\section{Polaronic band narrowing and its temperature dependence}

\subsection{Model and conventions}

One carrier moves on a Bravais lattice of $N$ sites $\mathbf{R}_j$ with periodic boundary conditions. Each site carries one orbital, and the states $|j\rangle$ with the carrier on site $j$ are orthonormal. If the carrier is a hole, $|j\rangle$ denotes the crystal with one electron missing from the highest occupied orbital of site $j$, and all energies are hole energies. The site energy of the undistorted lattice is the zero of energy.

The transfer integral between sites $i$ and $j$ depends on $\mathbf{a}=\mathbf{R}_i-\mathbf{R}_j$. It is real, with $t(\mathbf{a})=t(-\mathbf{a})$ and $t(\mathbf{0})=0$. The phonons are harmonic and form, for the present, a single branch with $\omega_{\mathbf{q}}=\omega_{-\mathbf{q}}\geq\omega_{\min}>0$. The wave vector $\mathbf{q}$ runs over the $N$ allowed points of the first Brillouin zone. The carrier couples linearly to the phonons through its site energy, with a dimensionless strength $g_{\mathbf{q}}=g_{-\mathbf{q}}$ that is real. With the constant zero-point energy left out, the Hamiltonian is
\begin{equation}
H=-\sum_{i,j}t(\mathbf{R}_i-\mathbf{R}_j)\,|i\rangle\langle j|+\sum_{\mathbf{q}}\hbar\omega_{\mathbf{q}}b^\dagger_{\mathbf{q}}b_{\mathbf{q}}+\sum_{j}|j\rangle\langle j|\sum_{\mathbf{q}}\hbar\omega_{\mathbf{q}}\left(u_{j\mathbf{q}}b^\dagger_{\mathbf{q}}+u^*_{j\mathbf{q}}b_{\mathbf{q}}\right),
\label{eq:H}
\end{equation}
\begin{equation}
u_{j\mathbf{q}}=\frac{g_{\mathbf{q}}}{\sqrt{N}}\,e^{-i\mathbf{q}\cdot\mathbf{R}_j}.
\label{eq:u}
\end{equation}
Replacing $\mathbf{q}$ by $-\mathbf{q}$ in the terms with $b^\dagger_{\mathbf{q}}$ brings the coupling into the equivalent form $N^{-1/2}\sum_{\mathbf{q}}\hbar\omega_{\mathbf{q}}g_{\mathbf{q}}e^{i\mathbf{q}\cdot\mathbf{R}_j}(b_{\mathbf{q}}+b^\dagger_{-\mathbf{q}})$ on site $j$.

\subsection{Transformation to displaced oscillators}

For a carrier fixed on site $j$, the phonon energy and the coupling combine by completing the square in each mode:
\begin{equation}
b^\dagger_{\mathbf{q}}b_{\mathbf{q}}+u_{j\mathbf{q}}b^\dagger_{\mathbf{q}}+u^*_{j\mathbf{q}}b_{\mathbf{q}}=(b^\dagger_{\mathbf{q}}+u^*_{j\mathbf{q}})(b_{\mathbf{q}}+u_{j\mathbf{q}})-|u_{j\mathbf{q}}|^2 .
\label{eq:square}
\end{equation}
The oscillators therefore keep their frequencies and move to new rest positions that depend on $j$. The shift is removed with the anti-Hermitian operators
\begin{equation}
A_j=\sum_{\mathbf{q}}\left(u_{j\mathbf{q}}b^\dagger_{\mathbf{q}}-u^*_{j\mathbf{q}}b_{\mathbf{q}}\right).
\label{eq:A}
\end{equation}
From $[b_{\mathbf{q}},b^\dagger_{\mathbf{q}}]=1$ follows $[A_j,b_{\mathbf{q}}]=-u_{j\mathbf{q}}$. This commutator is a number, so the series of nested commutators stops after its first term:
\begin{equation}
e^{A_j}\,b_{\mathbf{q}}\,e^{-A_j}=b_{\mathbf{q}}-u_{j\mathbf{q}} .
\label{eq:shift}
\end{equation}

The operators $A_i$ and $A_j$ commute with each other. Their commutator is
\begin{equation}
[A_i,A_j]=\sum_{\mathbf{q}}\left(u_{i\mathbf{q}}u^*_{j\mathbf{q}}-u^*_{i\mathbf{q}}u_{j\mathbf{q}}\right)=-\frac{2i}{N}\sum_{\mathbf{q}}g_{\mathbf{q}}^2\sin[\mathbf{q}\cdot(\mathbf{R}_i-\mathbf{R}_j)]=0 ,
\label{eq:comm}
\end{equation}
because $g_{\mathbf{q}}^2$ is even in $\mathbf{q}$ and the sine is odd. At a zone-boundary point where $\mathbf{q}$ and $-\mathbf{q}$ are equivalent, $\mathbf{q}\cdot(\mathbf{R}_i-\mathbf{R}_j)$ is a multiple of $\pi$ and the sine itself vanishes.

The operator $U=\sum_j|j\rangle\langle j|\,e^{A_j}$ is unitary, since each $A_j$ is anti-Hermitian. It turns $|i\rangle\langle j|$ into $|i\rangle\langle j|\,e^{A_i}e^{-A_j}$, and Eq.~(\ref{eq:comm}) allows the two exponentials to be merged. Equations~(\ref{eq:square}) and (\ref{eq:shift}) give the remaining terms. The transformed Hamiltonian $\tilde H=UHU^\dagger$ is
\begin{equation}
\tilde H=-E_p-\sum_{i,j}t(\mathbf{R}_i-\mathbf{R}_j)\,|i\rangle\langle j|\,e^{A_i-A_j}+\sum_{\mathbf{q}}\hbar\omega_{\mathbf{q}}b^\dagger_{\mathbf{q}}b_{\mathbf{q}},
\label{eq:Htilde}
\end{equation}
\begin{equation}
E_p=\frac{1}{N}\sum_{\mathbf{q}}\hbar\omega_{\mathbf{q}}\,g_{\mathbf{q}}^2 .
\label{eq:Ep}
\end{equation}
The polaron energy $E_p$ is the energy gained when the lattice relaxes around a carrier held on one site. No approximation has been made up to this point. The coupling now sits in the factor $e^{A_i-A_j}$, which moves the lattice distortion along with the carrier.

\subsection{Definition and meaning of the averaged hopping}

Let $\langle\cdots\rangle$ be the average over the phonon density matrix $\rho_{\mathrm{ph}}\propto\exp(-\sum_{\mathbf{q}}\hbar\omega_{\mathbf{q}}b^\dagger_{\mathbf{q}}b_{\mathbf{q}}/k_BT)$ of the transformed frame. The polaronic transfer integral is defined as
\begin{equation}
t^*(\mathbf{a},T)=t(\mathbf{a})\,\langle e^{A_i-A_j}\rangle ,\qquad \mathbf{a}=\mathbf{R}_i-\mathbf{R}_j .
\label{eq:def}
\end{equation}
Two arguments give this quantity its meaning.

At $T=0$ it follows from degenerate perturbation theory to first order in $t$. Without hopping, the eigenstates of $\tilde H$ are products of $|j\rangle$ and a phonon number state. The lowest level, at $-E_p$, consists of the $N$ states without phonons, and a gap of at least $\hbar\omega_{\min}$ separates it from the others. To first order in $t$, the hopping acts within this level through its matrix elements between phonon vacua. These are $-t(\mathbf{a})\langle 0|e^{A_i-A_j}|0\rangle=-t^*(\mathbf{a},0)$.

At $T>0$ it follows from the Gibbs variational principle. Take trial density matrices of the product form $\rho_c\otimes\rho_{\mathrm{ph}}$ in the transformed frame, with $\rho_{\mathrm{ph}}$ as above and $\rho_c$ free. Their free energy is
\begin{equation}
\mathcal{F}[\rho_c]=\mathrm{Tr}\left(\rho_c\langle\tilde H\rangle\right)+k_BT\,\mathrm{Tr}\left(\rho_c\ln\rho_c\right)+k_BT\,\mathrm{Tr}\left(\rho_{\mathrm{ph}}\ln\rho_{\mathrm{ph}}\right),
\label{eq:F}
\end{equation}
which is an upper bound to the free energy of $H$ in the one-carrier space, since $U$ is unitary. The last term does not depend on $\rho_c$. The minimum therefore lies at $\rho_c\propto\exp(-\langle\tilde H\rangle/k_BT)$. Within this class of states the carrier is governed by the averaged Hamiltonian $\langle\tilde H\rangle$, whose transfer integrals are those of Eq.~(\ref{eq:def}).

\subsection{Thermal average for one mode}

The exponent in Eq.~(\ref{eq:def}) is a sum over modes,
\begin{equation}
A_i-A_j=\sum_{\mathbf{q}}\left(\alpha_{\mathbf{q}}b^\dagger_{\mathbf{q}}-\alpha^*_{\mathbf{q}}b_{\mathbf{q}}\right),\qquad \alpha_{\mathbf{q}}=u_{i\mathbf{q}}-u_{j\mathbf{q}} .
\label{eq:alpha}
\end{equation}
Different modes commute and $\rho_{\mathrm{ph}}$ is a product over modes, so the average is a product of single-mode averages. The index $\mathbf{q}$ is dropped while one of them is evaluated.

Because $[\alpha b^\dagger,-\alpha^*b]=|\alpha|^2$ is a number, the Baker--Campbell--Hausdorff formula gives
\begin{equation}
e^{\alpha b^\dagger-\alpha^*b}=e^{-|\alpha|^2/2}\,e^{\alpha b^\dagger}e^{-\alpha^*b} .
\label{eq:bch}
\end{equation}
Expand both exponentials on the right and use $b^k|n\rangle=\sqrt{n!/(n-k)!}\,|n-k\rangle$ for $k\leq n$. In the diagonal element, equal powers of $b^\dagger$ and $b$ survive:
\begin{equation}
\langle n|e^{\alpha b^\dagger}e^{-\alpha^*b}|n\rangle=\sum_{k=0}^{n}\frac{(-|\alpha|^2)^k}{k!}\,\frac{n!}{k!\,(n-k)!} .
\label{eq:diag}
\end{equation}
The thermal weight of $|n\rangle$ is $(1-z)z^n$ with $z=e^{-\hbar\omega/k_BT}<1$. The double sum over $n$ and $k$ converges absolutely, so the sum over $n$ may be done first. With
\begin{equation}
\sum_{n=k}^{\infty}\frac{n!}{k!\,(n-k)!}\,z^n=\frac{z^k}{(1-z)^{k+1}}
\label{eq:binom}
\end{equation}
the sum over $k$ becomes an exponential series:
\begin{equation}
\langle e^{\alpha b^\dagger}e^{-\alpha^*b}\rangle=\sum_{k=0}^{\infty}\frac{1}{k!}\left(-\frac{|\alpha|^2z}{1-z}\right)^k=e^{-|\alpha|^2n_B},\qquad n_B=\frac{1}{e^{\hbar\omega/k_BT}-1} .
\label{eq:normal}
\end{equation}
The prefactor of Eq.~(\ref{eq:bch}) adds $\frac{1}{2}$ to $n_B$. Since $2n_B+1=\coth(\hbar\omega/2k_BT)$, the single-mode average is
\begin{equation}
\langle e^{\alpha b^\dagger-\alpha^*b}\rangle=\exp\left[-\frac{|\alpha|^2}{2}\coth\frac{\hbar\omega}{2k_BT}\right].
\label{eq:single}
\end{equation}

\subsection{General result}

Equation~(\ref{eq:u}) gives the relative displacement of mode $\mathbf{q}$ between the two carrier positions:
\begin{equation}
|\alpha_{\mathbf{q}}|^2=\frac{g_{\mathbf{q}}^2}{N}\left|e^{-i\mathbf{q}\cdot\mathbf{R}_i}-e^{-i\mathbf{q}\cdot\mathbf{R}_j}\right|^2=\frac{2g_{\mathbf{q}}^2}{N}\left(1-\cos\mathbf{q}\cdot\mathbf{a}\right).
\label{eq:alpha2}
\end{equation}
The product of the factors (\ref{eq:single}) over all modes then yields
\begin{equation}
t^*(\mathbf{a},T)=t(\mathbf{a})\exp\left[-\frac{1}{N}\sum_{\mathbf{q}}g_{\mathbf{q}}^2\left(1-\cos\mathbf{q}\cdot\mathbf{a}\right)\coth\frac{\hbar\omega_{\mathbf{q}}}{2k_BT}\right].
\label{eq:general}
\end{equation}
The factor $1-\cos\mathbf{q}\cdot\mathbf{a}$ suppresses modes whose wavelength is long compared with the hop, because they displace the surroundings of both sites almost equally. If several branches couple to the carrier under the same premises, their operators commute. The exponent of Eq.~(\ref{eq:general}) and the energy $E_p$ then become sums over branches.

Every coefficient in the exponent is non-negative, and the hyperbolic cotangent grows with $T$. Hence $|t^*|$ never increases on heating.

\subsection{Holstein model: band and effective mass}

In the Holstein model $g_{\mathbf{q}}=g$ and $\omega_{\mathbf{q}}=\omega_0$, which corresponds to one independent oscillator on each site. For two different sites $\sum_{\mathbf{q}}\cos\mathbf{q}\cdot\mathbf{a}=0$, so the average of $1-\cos\mathbf{q}\cdot\mathbf{a}$ over the zone equals 1. Equation~(\ref{eq:general}) reduces to
\begin{equation}
t^*(\mathbf{a},T)=t(\mathbf{a})\,e^{-g^2(2n_B+1)}=t(\mathbf{a})\exp\left[-g^2\coth\frac{\hbar\omega_0}{2k_BT}\right],\qquad E_p=g^2\hbar\omega_0 .
\label{eq:holstein}
\end{equation}
The reduction factor is the same for every $\mathbf{a}$. The averaged Hamiltonian is diagonal in the Bloch states, and apart from the constant phonon energy its band is
\begin{equation}
\varepsilon^*(\mathbf{k})=-E_p-\sum_{\mathbf{a}}t^*(\mathbf{a},T)\cos\mathbf{k}\cdot\mathbf{a} .
\label{eq:band}
\end{equation}
The whole dispersion is thus shifted by $-E_p$ and scaled by $t^*/t$. For a chain of lattice constant $a$ with nearest-neighbour hopping $t>0$, the band is $-E_p-2t^*\cos ka$ and its width is $W^*=4t^*$. For large $N$, where $k$ is continuous, the curvature at $k=0$ gives
\begin{equation}
\frac{\hbar^2}{m^*}=2t^*a^2,\qquad \frac{m^*}{m}=\frac{t}{t^*}=\exp\left[g^2\coth\frac{\hbar\omega_0}{2k_BT}\right],
\label{eq:mass}
\end{equation}
with $m$ the band mass without coupling.

\subsection{Temperature dependence and limits}

Differentiating Eq.~(\ref{eq:holstein}) gives the rate of narrowing,
\begin{equation}
\frac{\partial\ln t^*}{\partial T}=-\frac{g^2\hbar\omega_0}{2k_BT^2\,\sinh^2(\hbar\omega_0/2k_BT)}<0 .
\label{eq:rate}
\end{equation}

For $T\to0$ the occupation $n_B$ vanishes, and
\begin{equation}
t^*(0)=t\,e^{-g^2},\qquad \frac{m^*}{m}=e^{g^2} .
\label{eq:zero}
\end{equation}
This remaining factor is the overlap of the two displaced oscillator ground states.

For $k_BT\gg\hbar\omega_0$ set $x=\hbar\omega_0/2k_BT$. The expansion $\coth x=1/x+x/3+\cdots$ shows that $\coth x-1/x$ tends to zero with $x$. The ratio of $t^*$ to the following expression therefore tends to 1:
\begin{equation}
t^*(T)\to t\exp\left[-\frac{2g^2k_BT}{\hbar\omega_0}\right]=t\exp\left[-\frac{2E_pk_BT}{(\hbar\omega_0)^2}\right].
\label{eq:high}
\end{equation}
Since $\tanh x<x$ for $x>0$, one has $\coth x>1/x$, and the limiting form lies above $t^*$ at every finite temperature.

For two local modes with energies $\hbar\omega_1$ and $\hbar\omega_2$ and couplings $g_1$ and $g_2$, the exponents add:
\begin{equation}
t^*(T)=t\exp\left[-g_1^2\coth\frac{\hbar\omega_1}{2k_BT}-g_2^2\coth\frac{\hbar\omega_2}{2k_BT}\right].
\label{eq:two}
\end{equation}
In the window $\hbar\omega_2\ll k_BT\ll\hbar\omega_1$ the first mode is in its low-temperature limit and the second in its high-temperature limit. With $E_2=g_2^2\hbar\omega_2$ this gives
\begin{equation}
t^*(T)\approx t\exp\left[-g_1^2-\frac{2E_2k_BT}{(\hbar\omega_2)^2}\right].
\label{eq:window}
\end{equation}

\subsection{Illustration: a model of the HOMO band of pentacene}

Consider a chain of pentacene molecules with one hole. Each molecule contributes its highest occupied molecular orbital (HOMO) and two local modes, with phonon energies $\hbar\omega_1=$ 0.17 eV and $\hbar\omega_2=$ 10 meV. The remaining parameters are assumed: a transfer integral $t=$ 1 meV, representing a direction of weak overlap, and couplings $g_1^2=$ 0.4 and $g_2^2=$ 0.3. The results below are those of this model.

The bare bandwidth $4t=$ 4.0 meV lies below both phonon energies. The polaron energy is $E_p=g_1^2\hbar\omega_1+g_2^2\hbar\omega_2=$ 71.0 meV. It exceeds the energy $2t=$ 2.0 meV that the hole would gain by spreading over the undistorted chain, so relaxation around a single molecule is favoured.

Equation~(\ref{eq:two}) gives the following values, where $S_1$ and $S_2$ are the two terms $g_\nu^2\coth(\hbar\omega_\nu/2k_BT)$ of the exponent, $W^*=4t^*$ and $m^*/m=t/t^*$.

\begin{center}
\begin{tabular}{cccccc}
\hline
$T$ (K) & $S_1$ & $S_2$ & $t^*/t$ & $W^*$ (meV) & $m^*/m$ \\
\hline
0 & 0.400 & 0.300 & 0.497 & 1.99 & 2.01 \\
100 & 0.400 & 0.574 & 0.378 & 1.51 & 2.65 \\
200 & 0.400 & 1.063 & 0.232 & 0.926 & 4.32 \\
300 & 0.401 & 1.570 & 0.139 & 0.557 & 7.18 \\
\hline
\end{tabular}
\end{center}

Between 0 and 300 K the term $S_1$ of the fast mode grows by less than one percent, while the term $S_2$ of the slow mode grows by a factor of 5.23. The fast mode thus supplies a nearly constant reduction, and the slow mode supplies the temperature dependence, although its share of the polaron energy is only 3.0 meV.

At 300 K the thermal energy $k_BT=$ 25.9 meV lies between the two phonon energies. The window formula (\ref{eq:window}) gives $t^*/t=$ 0.142, against 0.139 from Eq.~(\ref{eq:two}). Applying the high-temperature form (\ref{eq:high}) to both modes would give 0.188. That value is too large because $k_BT\gg\hbar\omega_1$ is not satisfied: the form replaces $S_1=$ 0.401 by $2g_1^2k_BT/\hbar\omega_1=$ 0.122, and so loses most of the zero-point reduction due to the fast mode.

The window formula approaches the full result on heating, while the high-temperature form stays well above it over the whole range. Plotted is the reduction factor $t^*/t$ on a logarithmic scale against temperature, from Eqs.~(\ref{eq:two}) and (\ref{eq:window}) and from Eq.~(\ref{eq:high}) applied to both modes. The phonon energies are held at $\hbar\omega_1=$ 0.17 eV and $\hbar\omega_2=$ 10 meV, and the couplings at $g_1^2=$ 0.4 and $g_2^2=$ 0.3.

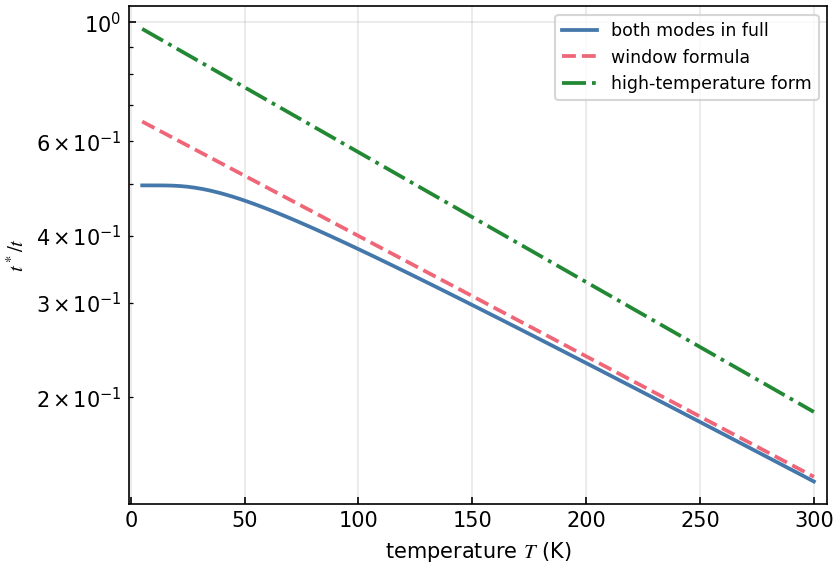

